# Breathing mode of a nanotube under a silver tip: how the Raman lines respond

**Question.** A carbon nanotube lies in the gap under a silver tip. A laser drives the gap plasmon, and the tube's radial breathing mode scatters light into a Stokes and an anti-Stokes line. One condition is changed at a time: power, number of scatterers, mode volume, damping, detuning, temperature or tube radius. Predict the sign and size of the change in the phonon number and in the two lines.

## 1. Model and coupling

Premises, in SI units, with all frequencies angular:

- The plasmon is one bosonic mode $a$ of frequency $\omega_c$ and energy decay rate $\kappa$. Its field at the tube is $E=E_0(a+a^\dagger)$ with $E_0^2=\hbar\omega_c/(2\varepsilon_0\varepsilon V)$. This defines the mode volume $V$; $\varepsilon$ is the relative permittivity of the gap.
- The illuminated part of the tube consists of $N$ identical, mutually uncoupled rings in the same field. Each has radius $R$ and $\nu$ atoms of mass $m$.
- A radial displacement $u$ stores the energy $\tfrac12 mv^2(u/R)^2$ per atom, where $v$ is an elastic parameter with the dimension of a speed. The breathing frequency is therefore $\Omega=v/R$.
- Each ring loses energy at the rate $\Gamma$ to its own bath, whose temperature $T$ is independent of the laser power. The thermal occupation is $n_{\rm th}=1/(e^{\hbar\Omega/k_BT}-1)$.
- The induced dipole of a ring is $\alpha E$, with $\alpha$ real and independent of frequency. It changes with $u$ by $\chi u/R$ per atom. The static part of $\alpha$ is included in $\omega_c$.

The mass-weighted coordinate of ring $j$ is $Q=\sqrt{\nu m}\,u=\sqrt{\hbar/2\Omega}\,(b_j+b_j^\dagger)$, so $d\alpha/dQ=(\chi/R)\sqrt{\nu/m}$. Its interaction energy is $-\tfrac12(d\alpha/dQ)\,QE^2$. For $\Omega\ll\omega_c$ drop the terms $a^2$ and $a^{\dagger2}$, and absorb the constant term in the equilibrium radius. Then $E^2\to2E_0^2a^\dagger a$ and

$$H_{\rm int}=-\hbar g_0\,a^\dagger a\sum_j(b_j+b_j^\dagger),$$

$$g_0=\frac{\omega_c}{2\varepsilon_0\varepsilon V}\,\frac{d\alpha}{dQ}\sqrt{\frac{\hbar}{2\Omega}}=\frac{\omega_c\,\chi}{2\varepsilon_0\varepsilon V}\sqrt{\frac{\hbar\nu}{2mvR}}.\tag{1}$$

The sum contains one normalised combination, the bright mode $b=N^{-1/2}\sum_jb_j$. Its coupling is $g_N=\sqrt N\,g_0$. The $N-1$ orthogonal combinations are uncoupled from the light and stay thermal.

## 2. Rates, population and signals

The laser has frequency $\omega_L=\omega_c+\Delta$, power $P$ and photon flux $\Phi=P/\hbar\omega_L$. It enters through a channel that carries the share $\eta$ of the decay rate $\kappa$. The mean plasmon number is

$$n_c=\frac{\eta\kappa\,\Phi}{\Delta^2+\kappa^2/4}.\tag{2}$$

In the frame rotating at $\omega_L$ write $a=\sqrt{n_c}+d$ and keep the term linear in $d$:

$$H_{\rm int}=-\hbar G\,(d+d^\dagger)(b+b^\dagger),\qquad G=g_N\sqrt{n_c}.$$

Further premises: $g_N,G\ll\kappa$; all phonon transition rates are small against $\Omega$ and $\kappa$; light-induced shifts of $\Omega$ and $\Delta$ are dropped; $\hbar\omega_c\gg k_BT$. Then $d$ is in its vacuum, with $\langle d(t)d^\dagger(0)\rangle=e^{i\Delta t-\kappa|t|/2}$. The golden rule gives the rate coefficients for creating a phonon ($+$, Stokes) and removing one ($-$, anti-Stokes):

$$A_\pm=G^2\int_{-\infty}^{\infty}e^{i(\Delta\mp\Omega)t-\kappa|t|/2}\,dt=\frac{G^2\kappa}{(\Delta\mp\Omega)^2+\kappa^2/4}.\tag{3}$$

The bright-mode population obeys $\dot n=A_+(n+1)-A_-n-\Gamma(n-n_{\rm th})$. With $p_\pm=A_\pm/\Gamma$ and $x=p_+-p_-$, its stationary value is

$$n=\frac{\Gamma n_{\rm th}+A_+}{\Gamma+A_--A_+}=\frac{n_{\rm th}+p_+}{1-x}.\tag{4}$$

The term $p_+$ in the numerator is vibrational pumping. The denominator is dynamical backaction: amplification for $\Delta>0$, extra damping for $\Delta<0$. The population diverges at $A_+-A_-=\Gamma$, that is at $x=1$; for $x\ge1$ the linear model has no stationary state.

The signals are the photon generation rates

$$I_{\rm S}=A_+(n+1),\qquad I_{\rm aS}=A_-n.\tag{5}$$

**Scaling rule.** By (1)–(3), $A_\pm\propto PN/V^2$. Let this combination grow by a factor $s$, and let $p_\pm$ and $x$ denote the values before the change. Then

$$\frac{I_{\rm aS}(s)}{I_{\rm aS}(1)}=s\cdot\frac{n_{\rm th}+sp_+}{n_{\rm th}+p_+}\cdot\frac{1-x}{1-sx}.\tag{6}$$

The three factors are scattering rate, pumping and backaction. The local exponent at $s=1$ is

$$\sigma=\frac{d\ln I_{\rm aS}}{d\ln s}=1+\frac{p_+}{n_{\rm th}+p_+}+\frac{x}{1-x}.\tag{7}$$

For $s|x|\ll1$ the anti-Stokes line is linear in power when $sp_+\ll n_{\rm th}$ and quadratic when $sp_+\gg n_{\rm th}$. The excess population is

$$n(s)-n_{\rm th}=\frac{s\,(p_++x\,n_{\rm th})}{1-sx}.\tag{8}$$

## 3. Reference state

Tube and tip are described by assumed parameters, so all numerical results belong to the model.

- Tube (assumed): $R$ = 0.5 nm, $v$ = 20000 m/s, $\nu$ = 24, $N$ = 20, $\chi/4\pi\varepsilon_0$ = 0.05 nm³, $\hbar\Gamma$ = 0.1 meV.
- Tip plasmon (assumed): $\hbar\omega_c$ = 2 eV, $\hbar\kappa$ = 150 meV, $V$ = 200 nm³, $\varepsilon$ = 1, $\eta$ = 0.1.
- Given: $m$ = 12 amu, $P$ = 0.5 mW, $T$ = 300 K, $\Delta=+\kappa/2$.

These give $\hbar\Omega$ = 26.3 meV, $\hbar g_0$ = 0.250 meV, $\hbar g_N$ = 1.12 meV and $n_c$ = 1.32. The reduced rates are $p_+$ = 0.310 and $p_-$ = 0.156, so $x$ = 0.154.

The population rises from $n_{\rm th}$ = 0.565 to $n$ = 1.04. The signals are $I_{\rm S}$ = 9.60 × 10¹⁰ s⁻¹ and $I_{\rm aS}$ = 2.46 × 10¹⁰ s⁻¹, with exponent $\sigma$ = 1.54.

Pumping equals the thermal term at $P_\times=Pn_{\rm th}/p_+$ = 0.910 mW. The threshold is $P_{\rm thr}=P/x$ = 3.24 mW.

The anti-Stokes signal follows the linear thermal term at low power, bends upward through pumping around $P_\times$, and diverges through backaction as $P$ approaches $P_{\rm thr}$, just beyond the right end of the curves. The plot compares the full $I_{\rm aS}$ with the result without backaction and with the thermal term alone, at $T$ = 300 K, $\Delta=+\kappa/2$ and otherwise reference parameters. Since $P_{\rm thr}$ is only 3.56 times $P_\times$, no extended quadratic range appears in the full result.

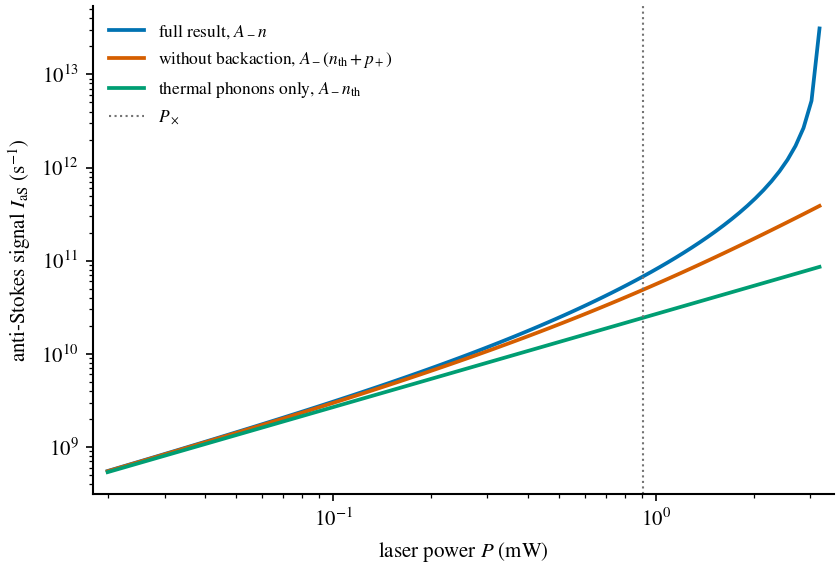

Below, $p_\pm$, $x$ and $\sigma$ mean these reference values, and a prime marks a value after a change. Every parameter not named stays fixed, including $\omega_c$, $\kappa$ and $\eta$. In each case $g_N/\kappa$, $G/\kappa$ and $(\Gamma+A_++A_-)/\Omega$ stay below 1/50.

## 4. The changes

### (a) Power doubled

*Reasoning.* Here $s=2$. Since $x>0$, all three factors in (6) exceed 1, so $n$ and both lines rise. Both fractions in (7) grow with power. The local exponent thus gives a lower bound: the anti-Stokes line gains more than $2^\sigma$ = 2.90.

*Calculation.* The population is $n'$ = 1.72. The factors in (6) are 2, 1.35 and 1.22, with product 3.31. The Stokes line gains 2.67, which is less because the 1 in $n+1$ does not respond.

### (b) A second identical tube in the same field

*Reasoning.* Doubling $N$ multiplies $g_N$ by $\sqrt2$, so again $s=2$. The signals must match those of (a), and the threshold power halves. The excess phonons, however, are now shared by twice as many rings. Each ring holds $n_{\rm th}+(n-n_{\rm th})/N$, so its excess should rise much less than in (a).

*Calculation.* The anti-Stokes line gains 3.31, more than the factor 2 of two independent sources. By (8) the excess per ring grows by $(1-x)/(1-2x)$ = 1.22, against 2.45 in (a). The signal beyond the factor 2 comes from the pumping and amplification of one shared mode.

### (c) Mode volume halved

The gap is narrowed, with the same $N$ rings in a uniform field.

*Reasoning.* The plasmon number (2) does not contain $V$. The coupling doubles, so $s=4$: one factor $E_0^2\propto1/V$ belongs to the incident field and one to the scattered field. The threshold power falls to a quarter. The anti-Stokes line gains more than $4^\sigma$ = 8.42.

*Calculation.* Now $x'$ = 0.617 and $n'$ = 4.72. The factors in (6) are 4, 2.06 and 2.21, with product 18.2. Backaction now contributes more than pumping. At the reference power the threshold is reached when the volume has shrunk to $V\sqrt x$ = 78.6 nm³.

### (d) Vibrational damping halved

*Reasoning.* The rates $A_\pm$ are unchanged, but $p_\pm$ double. The population is that of (a), and the threshold power halves. The scattering-rate factor 2 is missing, so each line gains half the factor found in (a).

*Calculation.* With $n'$ = 1.72, the anti-Stokes line gains 1.66 and the Stokes line 1.33.

### (e) Detuning reversed at fixed photon flux

*Reasoning.* Under $\Delta\to-\Delta$ the plasmon number is unchanged and $A_+$ and $A_-$ exchange values. Pumping weakens and amplification turns into damping, so $n$ falls:

$$n'=\frac{n_{\rm th}+p_-}{1+x}.$$

This lies below $n_{\rm th}$ if $n_{\rm th}>p_-/x$, that is for $T>T^*=\hbar\Omega/[k_B\ln(p_+/p_-)]$.

The Stokes line falls, since both of its factors in (5) fall. For the anti-Stokes line a larger rate competes with a smaller population. Subtraction gives

$$\frac{I'_{\rm aS}-I_{\rm aS}}{\Gamma}=\frac{x\,[\,n_{\rm th}(1-p_+-p_-)-2p_+p_-\,]}{1-x^2}.\tag{9}$$

The bracket is positive at weak drive, where thermal phonons supply the signal.

*Calculation.* The population falls to $n'$ = 0.625. It stays above $n_{\rm th}$, because the bath is colder than $T^*$ = 445 K. The bracket in (9) is 0.205, so the anti-Stokes line rises. The rate factor 1.99 and the population factor 0.604 combine to 1.20. The Stokes line is multiplied by 0.402.

### (f) Laser tuned to the plasmon at fixed photon flux

*Reasoning.* At $\Delta=0$ the two rates are equal, so backaction and threshold vanish. The plasmon number doubles. The Stokes line also moves closer to resonance, since $\Omega<\kappa/2-\Omega$ here. Hence $p_+$ more than doubles, and the numerator of (4) grows by more than 1.35. That outweighs the lost amplification $1/(1-x)$ = 1.18, so $n$ and both lines rise.

*Calculation.* With $p'_+=p'_-=p'$ = 0.786, the population is $n'=n_{\rm th}+p'$ = 1.35. The anti-Stokes line gains 6.56 and the Stokes line 2.92. The signal $I'_{\rm aS}=\Gamma p'(n_{\rm th}+p')$ is a linear plus a quadratic term in power. A quadratic term therefore does not require backaction.

### (g) Bath cooled to 100 K

*Reasoning.* At fixed $\Gamma$, temperature enters through $n_{\rm th}$ alone, so the rates and the threshold are unchanged. The population and both lines fall. Pumping sets a floor: even at $T\to0$ the anti-Stokes line keeps the fraction $p_+/(n_{\rm th}+p_+)$ = 0.355. By (7) the exponent rises.

*Calculation.* The thermal occupation drops to 0.0494, a factor 0.0874. The anti-Stokes line is multiplied by 0.411, and the exponent becomes 2.05. The ratio $P_{\rm thr}/P_\times$, which bounds the quadratic range, widens from 3.56 to 40.7.

The bracket in (9) is now −0.0706. Reversing the detuning at this temperature therefore lowers the anti-Stokes line, by the factor 0.832, opposite in sign to (e).

### (h) Tube radius doubled

The number of atoms per area is kept, so $\nu$ doubles; $N$, $v$, $\chi$ and $\Gamma$ are fixed.

*Reasoning.* In (1) the coupling depends on $\nu/R$, so $g_0$ is unchanged. The frequency halves, and this has two effects.

First, $n_{\rm th}$ grows by $1+e^{\hbar\Omega/2k_BT}>2$, with $\Omega$ the original frequency. It is the larger term in the numerator of (4), so $n$ and $I_{\rm aS}$ should roughly double.

Second, the sidebands move towards the laser and their rates become more alike. At $\Delta=\kappa/2$, (3) gives

$$x=\frac{8G^2\kappa^2\,\Omega}{\Gamma\,(\kappa^4+4\Omega^4)}.\tag{10}$$

Since $4\Omega^4/\kappa^4$ = 0.0038 is small against 1, $x$ nearly halves and the threshold power nearly doubles.

*Calculation.* The new values are $n'_{\rm th}$ = 1.51, $x'$ = 0.0774 and $n'$ = 1.92. The anti-Stokes line gains 2.20, and the threshold moves to 6.46 mW.

## 5. Answer

Signals are given relative to the reference state.

| Change | $n$ | Anti-Stokes | Stokes | $P_{\rm thr}$ (mW) |
|---|---|---|---|---|
| Reference | 1.04 | 1 | 1 | 3.24 |
| (a) $P\to2P$ | 1.72 | 3.31 | 2.67 | 3.24 |
| (b) $N\to2N$ | 1.72 | 3.31 | 2.67 | 1.62 |
| (c) $V\to V/2$ | 4.72 | 18.2 | 11.2 | 0.810 |
| (d) $\Gamma\to\Gamma/2$ | 1.72 | 1.66 | 1.33 | 1.62 |
| (e) $\Delta\to-\Delta$ | 0.625 | 1.20 | 0.402 | none |
| (f) $\Delta\to0$ | 1.35 | 6.56 | 2.92 | none |
| (g) $T\to$ 100 K | 0.426 | 0.411 | 0.700 | 3.24 |
| (h) $R\to2R$ | 1.92 | 2.20 | 1.21 | 6.46 |

Cases (a)–(c) are one response, governed by $PN/V^2$. A stronger anti-Stokes line implies neither a larger population, by (e), nor a closer approach to threshold, by (f) and (h).